# Counting spin-adapted states: the Weyl–Paldus formula

**Premises and conventions.** $N$ electrons occupy $n$ orthonormal spatial orbitals, $0\le N\le 2n$. The same orbitals serve for both spin projections $\sigma=\alpha,\beta$, and every occupation allowed by the Pauli principle is admitted. Spin is measured in units of $\hbar$. The fermion operators obey

$$\{a_{i\sigma},a^\dagger_{j\tau}\}=\delta_{ij}\delta_{\sigma\tau},\qquad \{a_{i\sigma},a_{j\tau}\}=0 .$$

A *determinant* is a product of $N$ distinct creation operators, taken in a fixed order and applied to the vacuum. The determinants form an orthonormal basis of the $N$-electron space. A binomial coefficient $\binom{m}{r}$ is zero for $r<0$ and for $r>m$.

The spin operators and the spin-summed orbital operators are

$$\hat S_+=\sum_i a^\dagger_{i\alpha}a_{i\beta},\qquad \hat S_-=\hat S_+^\dagger,\qquad \hat S_z=\tfrac12\sum_i\left(a^\dagger_{i\alpha}a_{i\alpha}-a^\dagger_{i\beta}a_{i\beta}\right),$$

$$E_{ij}=\sum_\sigma a^\dagger_{i\sigma}a_{j\sigma}.$$

The Hamiltonian is taken to be spin-free:

$$\hat H=\sum_{ij}h_{ij}E_{ij}+\tfrac12\sum_{ijkl}(ij|kl)\left(E_{ij}E_{kl}-\delta_{jk}E_{il}\right).\tag{1}$$

Here $h_{ij}$ are the one-electron integrals, and $(ij|kl)$ are the repulsion integrals with orbitals $i,j$ on one electron and $k,l$ on the other.

The eigenvalues of $\hat S^2$ and $\hat S_z$ are written $S(S+1)$ and $M$. The quantity sought is $D(n,N,S)$, the number of independent multiplets of spin $S$. Each multiplet of $2S+1$ states counts once.

## Problem 1. Operators that conserve spin

Find the commutators among the $E_{ij}$ and the spin operators. Show that $\hat H$ conserves $S$ and $M$.

**Solution.** Let $\mu,\nu,\kappa,\lambda$ label spin orbitals. The anticommutation rules give

$$[a^\dagger_\mu a_\nu,\,a^\dagger_\kappa a_\lambda]=\delta_{\nu\kappa}\,a^\dagger_\mu a_\lambda-\delta_{\mu\lambda}\,a^\dagger_\kappa a_\nu .$$

The map from a one-particle matrix $A$ to the operator $\sum_{\mu\nu}A_{\mu\nu}a^\dagger_\mu a_\nu$ therefore preserves commutators.

The one-particle space is the product of an orbital space and a spin space. The operator $E_{ij}$ is the image of $e_{ij}\otimes 1$, where $e_{ij}$ has a one in position $(i,j)$ and zeros elsewhere. Each spin operator is the image of $1\otimes s$, with $s$ the corresponding spin-$\tfrac12$ matrix. Matrices acting on different factors commute, so

$$[E_{ij},E_{kl}]=\delta_{jk}E_{il}-\delta_{il}E_{kj},\qquad [E_{ij},\hat S_\pm]=[E_{ij},\hat S_z]=0,\tag{2}$$

$$[\hat S_z,\hat S_\pm]=\pm\hat S_\pm,\qquad [\hat S_+,\hat S_-]=2\hat S_z .\tag{3}$$

The first relation in (2), with $E_{ij}^\dagger=E_{ji}$, identifies the $E_{ij}$ as generators of the group $U(n)$ of unitary orbital transformations. From (3),

$$\hat S^2=\tfrac12\left(\hat S_+\hat S_-+\hat S_-\hat S_+\right)+\hat S_z^2=\hat S_-\hat S_++\hat S_z(\hat S_z+1).\tag{4}$$

The Hamiltonian (1) is a polynomial in the $E_{ij}$. By (2) it commutes with $\hat S_\pm$ and $\hat S_z$, and hence with $\hat S^2$.

## Problem 2. Determinants of given projection

Find the dimension $W(M)$ of the space $V_M$ of $N$-electron states with projection $M$.

**Solution.** A determinant with $N_\alpha$ and $N_\beta$ electrons of the two spins has $M=(N_\alpha-N_\beta)/2$. Thus $N_\alpha=N/2+M$ and $N_\beta=N/2-M$. The two sets of occupied orbitals are chosen independently:

$$W(M)=\binom{n}{N/2+M}\binom{n}{N/2-M}.\tag{5}$$

Both electron numbers must be integers between $0$ and $n$. Hence $N/2-M$ is an integer, and

$$|M|\le S_{\max}=\min\left(N/2,\;n-N/2\right).$$

Vandermonde's identity gives $\sum_M W(M)=\binom{2n}{N}$, the number of ways to occupy $N$ of the $2n$ spin orbitals.

From here on, $S$ is an *admissible* spin: $N/2-S$ is an integer and $0\le S\le S_{\max}$.

## Problem 3. Multiplets as a difference

Let $K_S$ be the subspace of $V_S$ annihilated by $\hat S_+$. Show that it consists of the states with total spin $S$ and projection $M=S$, and find its dimension.

**Solution.** On $V_S$, equation (4) reads $\hat S^2-S(S+1)=\hat S_-\hat S_+$. If $\hat S_+\psi=0$, then $\psi$ has spin $S$. Conversely, if $\psi$ has spin $S$, then

$$\|\hat S_+\psi\|^2=\langle\psi|\hat S_-\hat S_+|\psi\rangle=0 .$$

Each multiplet of spin $S$ has one member with $M=S$, from which the others follow by lowering. Therefore $D(n,N,S)=\dim K_S$.

Now take a nonzero $\phi$ in $V_{S+1}$. By (3),

$$\|\hat S_-\phi\|^2=\|\hat S_+\phi\|^2+2(S+1)\|\phi\|^2>0 .$$

So $\hat S_-$ maps $V_{S+1}$ one-to-one into $V_S$, and its image has dimension $W(S+1)$. The kernel of $\hat S_+$ is the orthogonal complement of the image of its adjoint $\hat S_-$:

$$V_S=K_S\oplus\hat S_-V_{S+1}.\tag{6}$$

Taking dimensions,

$$D(n,N,S)=W(S)-W(S+1).\tag{7}$$

Two sum rules follow. The first telescopes from (7) for $M\ge0$, and the second counts all members of all multiplets:

$$\sum_{S\ge M}D(n,N,S)=W(M),\qquad \sum_S(2S+1)\,D(n,N,S)=\binom{2n}{N}.\tag{8}$$

Since $\hat H$ commutes with $\hat S_z$ and $\hat S_+$, it leaves $K_S$ invariant. Since it commutes with $\hat S_-$, all members of a multiplet descending from an eigenstate share its energy. A $D\times D$ matrix therefore yields all energies of spin $S$ in the given orbital space.

## Problem 4. The ratio and the closed form

Evaluate $R=D(n,N,S)/W(S)$, and write $D$ as a single product.

**Solution.** Put $p=N/2+S$ and $q=N/2-S$, so that $0\le q\le p\le n$ and $p-q=2S$. Then

$$W(S)=\binom np\binom nq,\qquad W(S+1)=\binom n{p+1}\binom n{q-1}.$$

Neighbouring binomial coefficients are related by

$$\binom n{p+1}=\frac{n-p}{p+1}\binom np,\qquad \binom n{q-1}=\frac{q}{n-q+1}\binom nq .$$

These relations include the cases $p=n$ and $q=0$, in which $W(S+1)$ vanishes. Divide (7) by $W(S)$:

$$R=1-\frac{(n-p)\,q}{(p+1)(n-q+1)}=\frac{(p+1)(n-q+1)-(n-p)\,q}{(p+1)(n-q+1)} .$$

The terms in $pq$ cancel in the numerator. What remains is $(p+1)(n+1)-q(n+1)=(2S+1)(n+1)$. The **ratio to determinants** is

$$\boxed{R=\frac{(2S+1)(n+1)}{(N/2+S+1)(n-N/2+S+1)}}\tag{9}$$

To obtain $D=R\,W(S)$, absorb the two denominators into the binomial coefficients:

$$\frac{1}{p+1}\binom np=\frac1{n+1}\binom{n+1}{p+1},\qquad \frac1{n-q+1}\binom nq=\frac1{n+1}\binom{n+1}{q}.$$

One factor $n+1$ cancels against the numerator of (9). The result is the **Weyl–Paldus dimension formula**

$$\boxed{D(n,N,S)=\frac{2S+1}{n+1}\binom{n+1}{N/2-S}\binom{n+1}{N/2+S+1}}\tag{10}$$

Equations (9) and (10) hold for every admissible $S$ under the premises of a common orbital set for both spins and unrestricted occupations.

The projector onto $K_S$ has trace $D$. Evaluating this trace in the determinant basis of $V_S$ shows that $R$ is the weight of spin $S$ in a determinant with $M=S$, averaged over all such determinants.

## Problem 5. Counting by open shells

A *configuration* assigns an occupation $0$, $1$ or $2$ to each orbital. Resolve $D$ according to the number $k$ of singly occupied orbitals.

**Solution.** Choose the $k$ open shells, then the $(N-k)/2$ doubly occupied orbitals among the rest. The number of configurations is

$$C(k)=\binom nk\binom{n-k}{(N-k)/2}.\tag{11}$$

The occupations are eigenvalues of the $E_{ii}$, which commute with the spin operators by (2). The argument of Problem 3 therefore applies within each configuration.

Empty and doubly occupied orbitals contribute nothing to $M$. A configuration thus contains $\binom{k}{k/2+M}$ determinants of projection $M$. For $k\ge 2S$ its number of spin-$S$ multiplets is

$$f(k,S)=\binom{k}{k/2+S}-\binom{k}{k/2+S+1}=\frac{2S+1}{k/2+S+1}\binom{k}{k/2+S}.\tag{12}$$

Summing over configurations,

$$D(n,N,S)=\sum_k C(k)\,f(k,S),\tag{13}$$

where $k$ runs from $2S$ to $\min(N,2n-N)$ in steps of two. It follows that $K_S$ has an orthonormal basis of spin eigenfunctions with definite orbital occupations. These are called *configuration state functions* (CSFs), and (10) is their number.

## Problem 6. The unitary group

Show that $K_S$ carries an irreducible representation of $U(n)$. Use two theorems.

- *Highest-weight theorem.* In a finite-dimensional unitary representation of $U(n)$, let a nonzero vector have eigenvalues $\lambda_i$ under the $E_{ii}$ and be annihilated by all $E_{ij}$ with $i<j$. It then generates an irreducible representation of highest weight $(\lambda_1,\dots,\lambda_n)$.
- *Hook-content formula.* For non-negative $\lambda_i$, form the Young diagram with $\lambda_i$ boxes in row $i$. The dimension of the representation is the product of $(n+j-i)/\ell_{ij}$ over all boxes, with $j$ the column. The hook length $\ell_{ij}$ counts the box itself, the boxes to its right and the boxes below it.

**Solution.** By (2), $K_S$ is invariant under all $E_{ij}$. Let $\Phi$ be the determinant with $\alpha$ electrons in orbitals $1,\dots,p$ and $\beta$ electrons in orbitals $1,\dots,q$.

Every orbital holding a $\beta$ electron also holds an $\alpha$ electron, so $\hat S_+\Phi=0$ and $\Phi$ lies in $K_S$. For $i<j$, the operator $E_{ij}$ would move an electron into a spin orbital that is already filled, so $E_{ij}\Phi=0$.

Thus $\Phi$ is a highest-weight vector. Its weight has $q$ entries $2$, then $p-q$ entries $1$, then $n-p$ zeros. The Young diagram has two columns, of lengths $p$ and $q$.

The products of the numerators $n+j-i$ down the first and second columns are

$$\frac{n!}{(n-p)!}\qquad\text{and}\qquad\frac{(n+1)!}{(n+1-q)!}.$$

In the first column the hook lengths are $p-i+2$ for $i\le q$ and $p-i+1$ for $i>q$. Their product is $(p+1)!/(p-q+1)$. The hook lengths of the second column multiply to $q!$. The dimension is therefore

$$\frac{(p-q+1)\,n!\,(n+1)!}{(n-p)!\,(p+1)!\,(n+1-q)!\,q!}=\frac{2S+1}{n+1}\binom{n+1}{p+1}\binom{n+1}{q}.$$

This equals (10). The irreducible subspace generated by $\Phi$ has the dimension of $K_S$, so it is all of $K_S$.

Write $n_2=q$, $n_1=2S$ and $n_0=n-p$ for the numbers of twos, ones and zeros in the highest weight. Since $\binom{n+1}{p+1}=\binom{n+1}{n-p}$,

$$D=\frac{n_1+1}{n+1}\binom{n+1}{n_2}\binom{n+1}{n_0}.$$

Replacing $N$ by $2n-N$ exchanges $n_2$ and $n_0$. This gives the particle–hole symmetry $D(n,N,S)=D(n,2n-N,S)$.

## Problem 7. Many orbitals

Find the behaviour of $R$ for $n\to\infty$ at fixed $S$ and fixed filling $\nu=N/(2n)$, with $0<\nu<1$. Then treat half-filled singlets.

**Solution.** Insert $N/2=\nu n$ in (9). The denominator is $(\nu n+S+1)\left[(1-\nu)n+S+1\right]$, so

$$\lim_{n\to\infty}nR=\frac{2S+1}{\nu(1-\nu)}.$$

For half-filled singlets, $N=n$ is even, $\nu=\tfrac12$ and $S=0$. The limit is $4$, that is, $R\sim4/n$, where $\sim$ means that the quotient of the two sides tends to one. At finite $n$,

$$R=\frac{4(n+1)}{(n+2)^2}=\frac{4}{n+3+\dfrac1{n+1}},\qquad\text{hence}\qquad \frac4{n+4}<R<\frac4{n+3}.\tag{14}$$

The limiting form exceeds the ratio by the relative amount

$$\frac{4/n}{R}-1=\frac{3n+4}{n(n+1)}.\tag{15}$$

Stirling's formula gives $\binom{n}{n/2}\sim2^n\sqrt{2/(\pi n)}$. With (5) and $R\sim4/n$,

$$W(0)\sim\frac{2\cdot4^n}{\pi n},\qquad D(n,n,0)\sim\frac{8\cdot4^n}{\pi n^2}.$$

Spin adaptation lowers the prefactor by one power of $n$ and leaves the exponential factor $4^n$ unchanged.

Compared with the exact ratio $R$ for half-filled singlets ($N=n$, $S=0$), the limiting form $4/n$ is always too large, while the bounds (14) enclose $R$ closely even for few orbitals. The plot draws all four as continuous curves on logarithmic axes, although only even $n$ correspond to actual counts. The excess (15) of $4/n$ fades slowly: it is 30.9 % at $n=$ 10, marked for the H₁₀ chain treated next, and still 3.0 % at $n=$ 100.

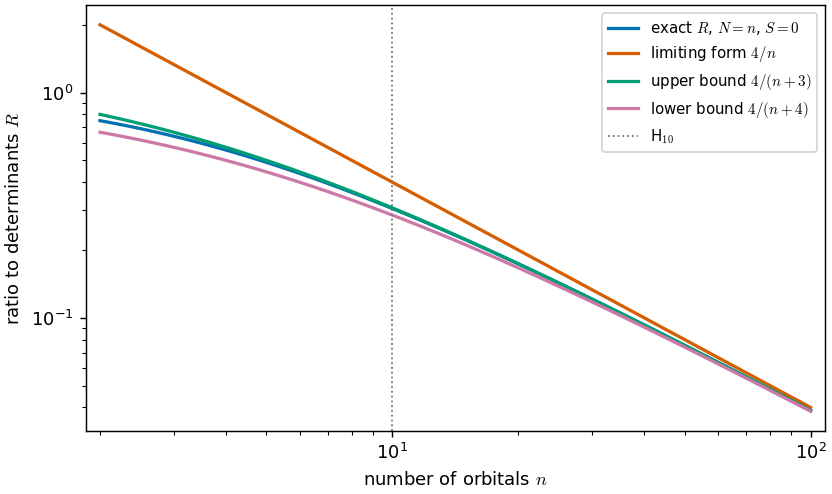

## Problem 8. The linear H₁₀ chain

A neutral linear chain has 10 equally spaced hydrogen atoms with fixed nuclei. As a model, assume a basis of 1 s-type orbital per atom, orthonormalised, and the Hamiltonian (1).

(a) Count the singlets and compare with the determinants at $M=0$.

(b) Give the counts for all spins.

(c) Resolve the singlets by open shells.

**Solution.** (a) The model has $n=$ 10 orbitals and $N=$ 10 electrons, so it is half filled. The spacing enters the integrals in (1) and does not enter the counts.

By (5), $W(0)=\binom{10}{5}^2=$ 63504 and $W(1)=\binom{10}{6}\binom{10}{4}=$ 44100. Their difference (7) is 19404. The closed form (10) reads

$$D(10,10,0)=\frac1{11}\binom{11}{5}\binom{11}{6}.$$

Both binomial coefficients equal 462, which gives the same **19404 singlets**.

By (9), the ratio to determinants is $R=$ 0.3056. It lies between the bounds (14), 0.2857 and 0.3077. The limiting form $4/n=$ 0.4 is too large by 30.9 %, according to (15). A singlet state has fewer expansion coefficients in CSFs than in determinants by a factor $1/R=$ 3.27.

(b) Here $S_{\max}=5$. Equations (5), (10) and (9) give:

| $S$ | $W(S)$ | $D$ | $R$ | $(2S+1)D$ |
|---|---|---|---|---|
| 0 | 63504 | 19404 | 0.306 | 19404 |
| 1 | 44100 | 29700 | 0.673 | 89100 |
| 2 | 14400 | 12375 | 0.859 | 61875 |
| 3 | 2025 | 1925 | 0.951 | 13475 |
| 4 | 100 | 99 | 0.990 | 891 |
| 5 | 1 | 1 | 1.000 | 11 |

The $D$ column sums to 63504, which is $W(0)$. The last column sums to 184756, which is $\binom{20}{10}$. Both sum rules (8) are met. The triplets are the most numerous multiplets.

(c) Equations (11) and (12) at $S=0$ give:

| $k$ | Configurations $C(k)$ | Singlets per configuration $f(k,0)$ | CSFs |
|---|---|---|---|
| 0 | 252 | 1 | 252 |
| 2 | 3150 | 1 | 3150 |
| 4 | 4200 | 2 | 8400 |
| 6 | 1260 | 5 | 6300 |
| 8 | 90 | 14 | 1260 |
| 10 | 1 | 42 | 42 |

The 8953 configurations carry 19404 singlet CSFs, as (13) requires. In the atom-centred basis, the last row contains the 42 singlets with one electron on every site. Each remaining singlet CSF has at least one doubly occupied site and as many empty ones.

## Problem 9. Parity of the H₁₀ singlets

Number the orbitals along the chain, and take them such that inversion $\hat P$ through the midpoint maps orbital $i$ to orbital $11-i$. Let $\hat P$ leave the vacuum and the spin labels unchanged. How many singlets are even ($g$) and how many are odd ($u$)?

**Solution.** Inversion maps the nuclear frame onto itself and leaves the integrals in (1) unchanged. So $\hat P$ commutes with $\hat H$, as well as with the spin operators.

Normalised sums and differences of mirror partners give five even and five odd orbitals. This change of basis is a $U(n)$ transformation and leaves each $K_S$ invariant. In the new basis, a determinant has a parity factor $-1$ for each electron in an odd orbital.

Let $t_r$ be the sum of the parities over all ways of placing $r$ electrons of one spin. It is the coefficient of $x^r$ in

$$(1+x)^5(1-x)^5=(1-x^2)^5 .$$

Thus $t_4=$ 10, $t_5=$ 0 and $t_6=$ -10. The two spins are placed independently, so the trace of $\hat P$ on $V_M$ is $t_{5+M}\,t_{5-M}$.

Because $\hat P$ commutes with $\hat S_-$, its trace on $\hat S_-V_1$ equals its trace on $V_1$. The decomposition (6) then gives the trace on the singlet space as a difference, and (10) gives the total:

$$D_g-D_u=t_5^2-t_6t_4,\qquad D_g+D_u=D(10,10,0).$$

The difference is 100. In this model of linear H₁₀, the 63504 determinants with $M=0$ contain **19404 singlets**, on which the Hamiltonian splits into an even block of dimension $D_g=$ 9752 and an odd block of dimension $D_u=$ 9652.